# Appendix. Hirshfeld stockholder atoms and their form factors

## A.1 Premises and conventions

A crystal has lattice vectors $\mathbf L$ and a unit cell $V$ containing nuclei $A$, with charge numbers $Z_A$, at fixed positions $\mathbf R_A$. Densities count electrons per unit volume, and $e>0$ is the elementary charge. Three premises are used.

1. The electron density $\rho(\mathbf r)$ is continuous, positive and lattice-periodic, and the cell is neutral: $\int_V\rho\,d^3r=\sum_A Z_A$.
2. Each nucleus is assigned a free-atom density $\rho_A^0(\mathbf r)$. It is continuous, positive and spherical about $\mathbf R_A$, decays at least exponentially, and integrates to $Z_A$.
3. X-rays scatter from $\rho$ kinematically and without resonant terms, so that a reflection is described by the static structure factor

$$F(\mathbf H)=\int_V\rho(\mathbf r)\,e^{2\pi i\mathbf H\cdot\mathbf r}\,d^3r. \tag{A1}$$

Here $\mathbf H$ is a reciprocal-lattice vector, so $\mathbf H\cdot\mathbf L$ is an integer. Its length is $H=2\sin\theta/\lambda$ for Bragg angle $\theta$ and wavelength $\lambda$. An upright H denotes hydrogen.

The index $a=(A,\mathbf L)$ runs over all atoms of the crystal. A function $v_A$ attached to atom $A$ has the translated copies $v_a(\mathbf r)=v_A(\mathbf r-\mathbf L)$. Integrals without a stated domain extend over all space. Since the translated cells fill space without overlap, integrable functions satisfy

$$\sum_A\int v_A\,d^3r=\int_V\sum_a v_a\,d^3r. \tag{A2}$$

The superposition of free atoms is $\rho^0=\sum_a\rho_a^0$, and the deformation density is $\Delta\rho=\rho-\rho^0$.

## A.2 The partition closest to the free atoms

A partition is a set of atomic densities $p_A\ge0$ that, with their copies, reproduce the density at every point:

$$\sum_a p_a(\mathbf r)=\rho(\mathbf r). \tag{A3}$$

Its summed Kullback–Leibler distance from the free atoms, per cell, is

$$D=\sum_A\int p_A\ln\frac{p_A}{\rho_A^0}\,d^3r=\int_V\sum_a p_a\ln\frac{p_a}{\rho_a^0}\,d^3r, \tag{A4}$$

with $0\ln0=0$. The second form follows from (A2). The populations of the individual atoms are left free.

Neither (A3) nor the last integrand in (A4) couples different points of the cell, so the minimisation can be done point by point. With a Lagrange multiplier $\Lambda(\mathbf r)$ for (A3), differentiation with respect to $p_a$ gives

$$\ln\frac{p_a}{\rho_a^0}+1-\Lambda=0 .$$

The ratio $p_a/\rho_a^0=e^{\Lambda-1}$ is therefore the same for all atoms at a given point. Summing over $a$ and using (A3) fixes it at $\rho/\rho^0$. The stationary partition is

$$\rho_A=w_A\,\rho,\qquad w_A=\frac{\rho_A^0}{\sum_b\rho_b^0}, \tag{A5}$$

where $b$ runs over the whole crystal. These are Hirshfeld's stockholder atoms: each receives the fraction of $\rho$ that it contributes to $\rho^0$, and $\sum_a w_a=1$.

To show that (A5) is the global minimum, take any partition and write

$$\ln\frac{p_a}{\rho_a^0}=\ln\frac{p_a}{\rho_a}+\ln\frac{\rho}{\rho^0}.$$

Multiply by $p_a$, sum over $a$, and add $\sum_a(\rho_a-p_a)=0$. The result is

$$\sum_a p_a\ln\frac{p_a}{\rho_a^0}=\rho\ln\frac{\rho}{\rho^0}+\sum_a\rho_a\,(\tau_a\ln\tau_a-\tau_a+1),\qquad \tau_a=\frac{p_a}{\rho_a}. \tag{A6}$$

The first term on the right does not depend on the partition. The function $\tau\ln\tau-\tau+1$ has derivative $\ln\tau$, so it falls to zero at $\tau=1$ and is positive elsewhere. Hence (A5) is the unique minimiser, up to changes on sets of zero volume, and

$$D_{\min}=\int_V\rho\ln\frac{\rho}{\rho^0}\,d^3r .$$

The ratio $\rho/\rho^0$ is continuous and periodic, and therefore bounded. Each $\rho_A$ thus decays at least exponentially, and all its moments exist.

## A.3 Form factors and the structure factor

With $\mathbf s=\mathbf r-\mathbf R_A$, the form factor of a stockholder atom is defined for any vector $\mathbf H$ by

$$f_A(\mathbf H)=\int\rho_A(\mathbf R_A+\mathbf s)\,e^{2\pi i\mathbf H\cdot\mathbf s}\,d^3s. \tag{A7}$$

The same transform of $\rho_A^0$ is the free-atom form factor $f_A^0(H)$. It is real and independent of direction because $\rho_A^0$ is spherical.

**Sum rule.** Insert $\rho=\sum_a\rho_a$ in (A1). At a reciprocal-lattice vector, $e^{2\pi i\mathbf H\cdot\mathbf r}$ is unchanged by $\mathbf r\to\mathbf r-\mathbf L$. Equation (A2) therefore applies with $v_A=\rho_Ae^{2\pi i\mathbf H\cdot\mathbf r}$ and gives

$$F(\mathbf H)=\sum_A\int\rho_A\,e^{2\pi i\mathbf H\cdot\mathbf r}\,d^3r=\sum_A f_A(\mathbf H)\,e^{2\pi i\mathbf H\cdot\mathbf R_A}. \tag{A8}$$

No term has been dropped, so the sum is exact for the static density at every reflection.

**Conjugation.** Since $\rho_A$ is real, conjugating (A7) is the same as reversing $\mathbf H$:

$$f_A(-\mathbf H)=f_A(\mathbf H)^*. \tag{A9}$$

The real part of $f_A$ is thus even in $\mathbf H$ and the imaginary part odd. The latter is the sine transform of the part of $\rho_A$ that is odd under $\mathbf s\to-\mathbf s$. With (A8), equation (A9) gives $F(-\mathbf H)=F(\mathbf H)^*$, and hence Friedel's law $|F(-\mathbf H)|=|F(\mathbf H)|$.

**Forward scattering.** At $\mathbf H=0$ the transform is the electron population $N_A$. Equation (A5) can be written $\rho_A=\rho_A^0+w_A\Delta\rho$, so that

$$f_A(0)=N_A=Z_A-q_A,\qquad q_A=-\int w_A\,\Delta\rho\,d^3r. \tag{A10}$$

The net charge of the atom is $eq_A$. Setting $\mathbf H=0$ in (A8) and using neutrality gives $\sum_Aq_A=0$.

**Linear term.** For real $\xi$, Taylor's theorem gives $|e^{i\xi}-1-i\xi|\le\xi^2/2$. With $\xi=2\pi\mathbf H\cdot\mathbf s$, equation (A7) becomes

$$f_A(\mathbf H)=N_A+2\pi i\,\mathbf H\cdot\mathbf d_A+O(H^2), \tag{A11}$$

where the remainder is at most $2\pi^2\int(\mathbf H\cdot\mathbf s)^2\rho_A\,d^3s$ in modulus, and

$$\mathbf d_A=\int\mathbf s\,\rho_A\,d^3s=\int\mathbf s\,w_A\,\Delta\rho\,d^3s. \tag{A12}$$

The second form holds because the spherical $\rho_A^0$ has no first moment. The electric dipole of the atom about its nucleus is $\boldsymbol\mu_A=-e\,\mathbf d_A$. The term linear in $\mathbf H$ is therefore $-2\pi i\,\mathbf H\cdot\boldsymbol\mu_A/e$.

## A.4 Bias of a spherical-atom position

The centroid of the electrons of atom $A$ is displaced from the nucleus by $\boldsymbol\delta_0=\mathbf d_A/N_A$. Let $\mathbf t=\mathbf s-\boldsymbol\delta_0$, and let angle brackets denote averages with weight $\rho_A/N_A$. Since $\langle\mathbf t\rangle=0$, expansion about the centroid gives

$$f_A=N_A\,e^{2\pi i\mathbf H\cdot\boldsymbol\delta_0}\left[1-2\pi^2\langle(\mathbf H\cdot\mathbf t)^2\rangle-\frac{4\pi^3i}{3}\langle(\mathbf H\cdot\mathbf t)^3\rangle+\dots\right].$$

Write $f_A=|f_A|e^{i\varphi_A}$. Near $\mathbf H=0$ the phase is smooth and, by (A9), odd:

$$\varphi_A=2\pi\mathbf H\cdot\boldsymbol\delta_0+\psi_A,\qquad \psi_A=-\frac{4\pi^3}{3}\langle(\mathbf H\cdot\mathbf t)^3\rangle+O(H^5). \tag{A13}$$

Now replace atom $A$ by a spherical free atom at the trial position $\mathbf R_A+\boldsymbol\delta$. The fit rests on three further premises:

- The data are the complex static structure factors, with least-squares weights $W_{\mathbf H}>0$.
- All other atoms keep their stockholder form factors and true positions, which isolates the error due to atom $A$.
- The reflections span the directions in which $\boldsymbol\delta$ is varied, and $f_A^0>0$ and $f_A\ne0$ at each of them.

By (A8) the other atoms cancel from the residual, and the common factor $e^{2\pi i\mathbf H\cdot\mathbf R_A}$ has unit modulus. The sum of squares is then

$$S=\sum_{\mathbf H}W_{\mathbf H}\left|f_A-f_A^0e^{2\pi i\mathbf H\cdot\boldsymbol\delta}\right|^2=S_0-2\sum_{\mathbf H}\gamma_{\mathbf H}\cos(\varphi_A-2\pi\mathbf H\cdot\boldsymbol\delta), \tag{A14}$$

where $\gamma_{\mathbf H}=W_{\mathbf H}f_A^0|f_A|>0$, and $S_0=\sum_{\mathbf H}W_{\mathbf H}[|f_A|^2+(f_A^0)^2]$ does not depend on $\boldsymbol\delta$. Setting the gradient to zero gives

$$\sum_{\mathbf H}\gamma_{\mathbf H}\,\mathbf H\,\sin(\varphi_A-2\pi\mathbf H\cdot\boldsymbol\delta)=0. \tag{A15}$$

If the phase is kept to first order in $\mathbf H$, every cosine in (A14) equals 1 at $\boldsymbol\delta=\boldsymbol\delta_0$. To this order the best position is the electronic centroid, whatever the weights. If $\psi_A$ is retained and the sine in (A15) is linearised in its argument, then

$$\boldsymbol\delta=\boldsymbol\delta_0+\frac{1}{2\pi}\,\mathsf M^{-1}\sum_{\mathbf H}\gamma_{\mathbf H}\,\mathbf H\,\psi_A,\qquad \mathsf M=\sum_{\mathbf H}\gamma_{\mathbf H}\,\mathbf H\mathbf H^{\mathsf T}. \tag{A16}$$

The first term is fixed by the dipole and the population. The second depends on the reflections and their weights.

For an X–H bond of length $r$, let $\hat{\mathbf u}$ be the unit vector from X to H. The fitted length is $|r\hat{\mathbf u}+\boldsymbol\delta|$, which equals $r+\hat{\mathbf u}\cdot\boldsymbol\delta$ to first order in $\boldsymbol\delta$. With $Z_{\mathrm H}=1$, the dipole contributes

$$\Delta r_{\mathrm{dip}}=\frac{\hat{\mathbf u}\cdot\mathbf d_{\mathrm H}}{N_{\mathrm H}}=-\frac{\hat{\mathbf u}\cdot\boldsymbol\mu_{\mathrm H}}{e\,(1-q_{\mathrm H})}. \tag{A17}$$

This term shortens the bond when the electrons of the hydrogen atom are displaced towards X.

## A.5 Illustration: a model O–H bond in ice

The model repeats one O–H···O link of ice along straight chains parallel to $z$. The chains form a square array, with one O and one H per cell. All parameters are assumed, and the results are those of the model.

The period, equal to the O···O distance, is $c$ = 2.8 Å. Hydrogen lies at $z=0$ and its bonded oxygen at $z=-r$, with $r$ = 1.0 Å. The model free atoms are Gaussians $Z_A\,g(s_x)g(s_y)g(s_z)$, where

$$g(z)=\frac{e^{-z^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},$$

with a common width $\sigma$ = 0.4 Å. Bonding is represented by moving $n$ = 0.5 electron from each hydrogen Gaussian into a Gaussian of the same width on the bond axis at $z=-z_b$, with $z_b$ = 0.5 Å. The density stays positive and the cell neutral.

The lattice sums for $\rho$ and $\rho^0$ share one transverse factor, which cancels in their ratio. With $P(z)=\sum_m g(z-mc)$, summed over the integers,

$$K(z)\equiv\frac{\rho}{\rho^0}=1+n\,\frac{P(z+z_b)-P(z)}{8P(z+r)+P(z)}.$$

For the reflections $00l$, with $H=l/c$, the transverse integrals in (A7) and (A12) equal 1. There remain

$$f_{\mathrm H}=\int g(z)K(z)\,e^{2\pi iHz}\,dz,\qquad f_{\mathrm O}=8\int g(z)K(z-r)\,e^{2\pi iHz}\,dz,$$

$$d_{\mathrm H}=\int z\,g(z)K(z)\,dz,\qquad f_{\mathrm H}^0=e^{-2\pi^2\sigma^2H^2}.$$

Quadrature gives $N_{\mathrm H}$ = 0.830 and $N_{\mathrm O}$ = 8.170, so that $q_{\mathrm H}=-q_{\mathrm O}$ = 0.170. The first moment is $d_{\mathrm H}$ = −0.0542 Å. It corresponds to a dipole of 0.260 D pointing from O to H.

The Gaussians that make up $\rho$ can also be transformed directly, without any partition:

$$F(00l)=e^{-2\pi^2\sigma^2H^2}\left[8e^{-2\pi iHr}+1-n+n\,e^{-2\pi iHz_b}\right].$$

For $l=1$ this has real part -2.8548 and imaginary part -4.4818. The stockholder sum $f_{\mathrm H}+f_{\mathrm O}e^{-2\pi iHr}$ gives -2.8548 and -4.4818, as (A8) requires.

The table lists the hydrogen form factor. Its last column is the displacement that would reproduce the phase of each reflection alone; the entry for $l=0$ is the limit $\delta_0$.

| $l$ | $f_{\mathrm H}^0$ | $\operatorname{Re}f_{\mathrm H}$ | $\operatorname{Im}f_{\mathrm H}$ | $\varphi_{\mathrm H}/2\pi H$ (Å) |
|---|---|---|---|---|
| 0 | 1 | 0.830 | 0 | -0.065 |
| 1 | 0.668 | 0.538 | -0.100 | -0.081 |
| 2 | 0.200 | 0.148 | -0.107 | -0.140 |
| 3 | 0.027 | 0.021 | -0.053 | -0.177 |

By (A17), the dipole alone changes the O–H distance by -0.065 Å, to 0.935 Å. The entries for $l=1,2,3$ lie below $\delta_0$, so $\psi_{\mathrm H}$ is negative at these reflections and the second term of (A16) adds to the shortening.

For an axial fit to $l=\pm1,\pm2,\pm3$ with equal weights, (A16) gives $\delta$ = -0.1001 Å, and numerical solution of (A15) gives -0.1000 Å. The spherical hydrogen atom is thus placed 0.900 Å from the oxygen nucleus, against an internuclear distance of 1.0 Å. The dipole of the stockholder atom accounts for 65 % of this shortening.

Compared with the free hydrogen atom $g(z)$, the stockholder atom $g(z)K(z)$ has lost density around the nucleus and on the side away from the oxygen, and has gained a little for $z<-z_b/2$, where the oxygen takes most of the bond charge. The figure shows both profiles and their difference along the bond, for $n$ = 0.5 and $\sigma$ = 0.4 Å, with the hydrogen nucleus at $z=0$. The imbalance puts the centroid at $\delta_0$ = -0.065 Å, and the fitted position, $\delta$ = -0.100 Å, lies still closer to the oxygen.

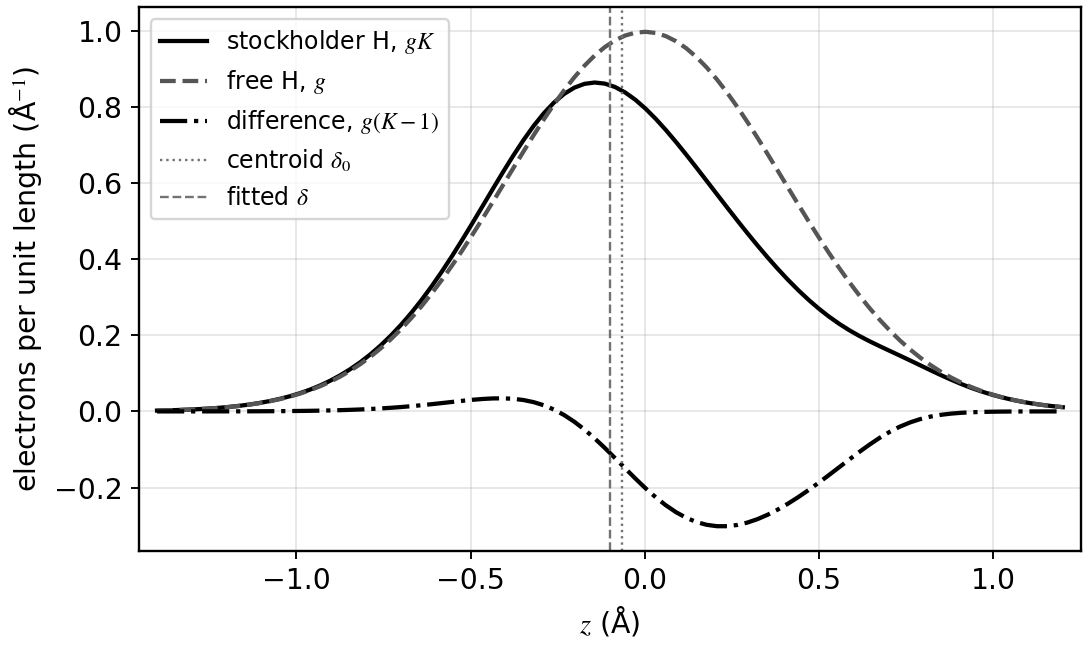

